The contact hyperfine constant $A$ of a shallow donor in silicon measures the electron density at the donor nucleus. The electron occupies six conduction-band valleys, in pairs along $x$, $y$ and $z$, with amplitudes $\alpha_j$ that add at the nucleus. If each valley's contribution per unit amplitude stays fixed under stress,

$$\frac{A}{A(0)}=\frac16\Big|\sum_j\alpha_j\Big|^2 .$$

Compression along one axis lowers the valley pair on that axis. A second stress can therefore restore a balance that the first has upset. The example uses a six-valley model with rough parameters for phosphorus; tension is positive, and no stress acts along [001].

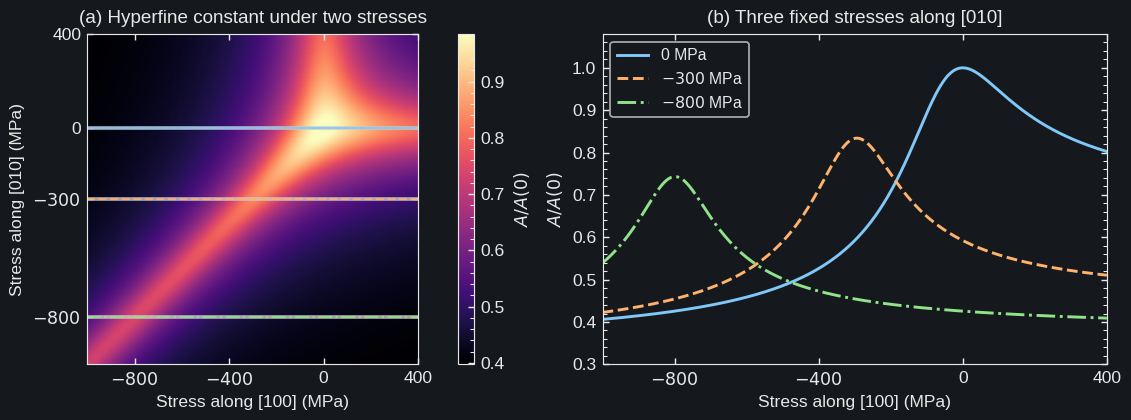

**Choosing the second stress.** Suppose that the [010] stress is fixed in advance, the [100] stress is imposed by the surroundings, and $A$ is to remain as large as possible. The best of the three settings in panel (b) is the one whose curve forms the upper outline at the given [100] stress.

- **No [010] stress** is best under [100] tension and under weak compression, down to about −190 MPa.
- **−300 MPa** is best from there to the crossing of the orange and green curves.
- **−800 MPa** is best beyond that crossing, to the left edge of the panel.

The blue and green curves also cross, but this marks no change of best setting: the orange curve runs above both at that point.

**Origin of the crests.** An electron shared equally and in phase by $n$ valleys, with the others empty, has $\alpha_j=1/\sqrt n$ and gives $A/A(0)=n/6$. Strong compression along [100] alone leaves two valleys and leads towards $1/3$. Equal strong compressions along [100] and [010] leave four and lead towards $2/3$. This is why the bright arm in panel (a) runs diagonally to the lower left, and why each compressed setting has its crest where the two stresses nearly match. The other two arms, upwards and to the right from the origin, have the same cause: along each of them two valley pairs are lowest together.

The arms are equivalent. Compressing $x$ and $y$ by 300 MPa each equals a hydrostatic compression of 300 MPa plus a tension of 300 MPa along $z$. The hydrostatic part moves all valleys alike and drops out of the model, and cubic symmetry makes tension along $z$ equivalent to tension along $x$. The height of the orange crest can therefore be found on the blue curve, at +300 MPa.

**Why the green crest exceeds 2/3.** The raised $z$ pair is nearly empty, but its amplitude still counts. Let it hold 0.7% of the electron, an amplitude of $\sqrt{0.007}=0.084$, while the four lowered valleys share the rest with a total amplitude of $\sqrt{0.993}=0.9965$. Four equal valleys contribute twice their total amplitude to the sum, and two equal valleys contribute $\sqrt2$ times theirs:

$$\frac{A}{A(0)}=\frac{(2\times0.9965+\sqrt2\times0.084)^2}{6}\approx0.74 .$$

This is the height of the green crest. A population below one per cent thus raises the hyperfine constant by about a tenth above the four-valley value, because it enters through interference.

**Range of validity.** The model omits the change of $A$ with crystal volume and the stress-induced change in the shape of the donor envelope. A rough estimate that lets the envelope relax lies about 20% below the fixed-envelope value at −1000 MPa along [100] alone. The stresses at which one setting overtakes another are therefore approximate for a real phosphorus donor, especially under strong compression. The equality between the orange crest and the blue curve is also a property of the model: the two states of stress have different crystal volumes.